When light lifts an electron across a semiconductor's direct gap $E_g$, it leaves a hole behind. An electric field turns their relative motion along the field into an Airy wave, $\mathrm{Ai}$. Absorption at photon energy $E$ follows the energy factor drawn here, for heavy holes in a parabolic-band model without excitons.

Read the slope before the height. It is proportional to $\mathrm{Ai}^2[(E_g-E)/\theta]$, the chance of finding electron and hole together when all their kinetic energy lies along the field; $\theta$ is the field's energy scale. So a flat shelf marks a node: a little more photon energy adds no absorption.

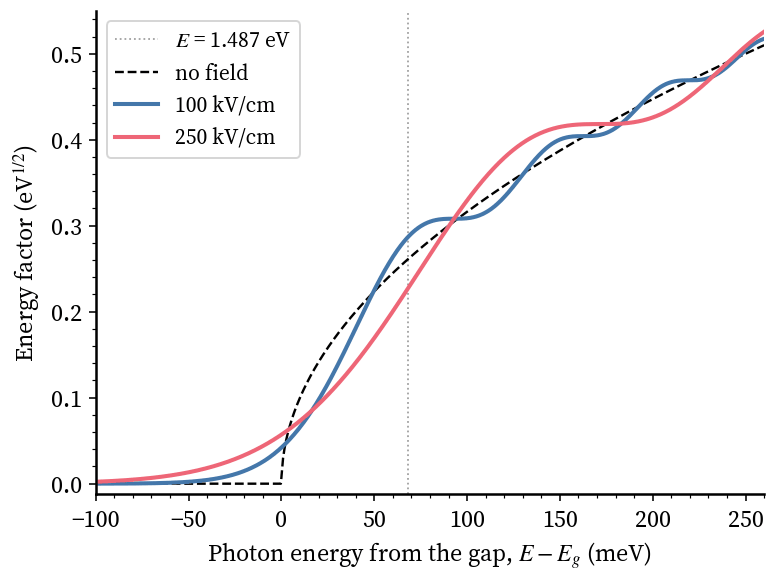

Now use the shelves as a ruler. The first two zeros of $\mathrm{Ai}$ lie at $-2.34$ and $-4.09$. The second blue shelf is centred near 165 meV, so $\theta \approx 165/4.09 \approx 40$ meV. The first should then lie near $2.34 \times 40 \approx 94$ meV; check it on the blue curve.

For the salmon curve, use $\theta \propto F^{2/3}$, where $F$ is the field. A field 2.5 times stronger stretches the energy pattern by $2.5^{2/3} \approx 1.84$. Multiply the position of the first blue shelf by this number, go to that energy, and look at the salmon slope: you have found the same node.

Cost: the run behind this needed under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
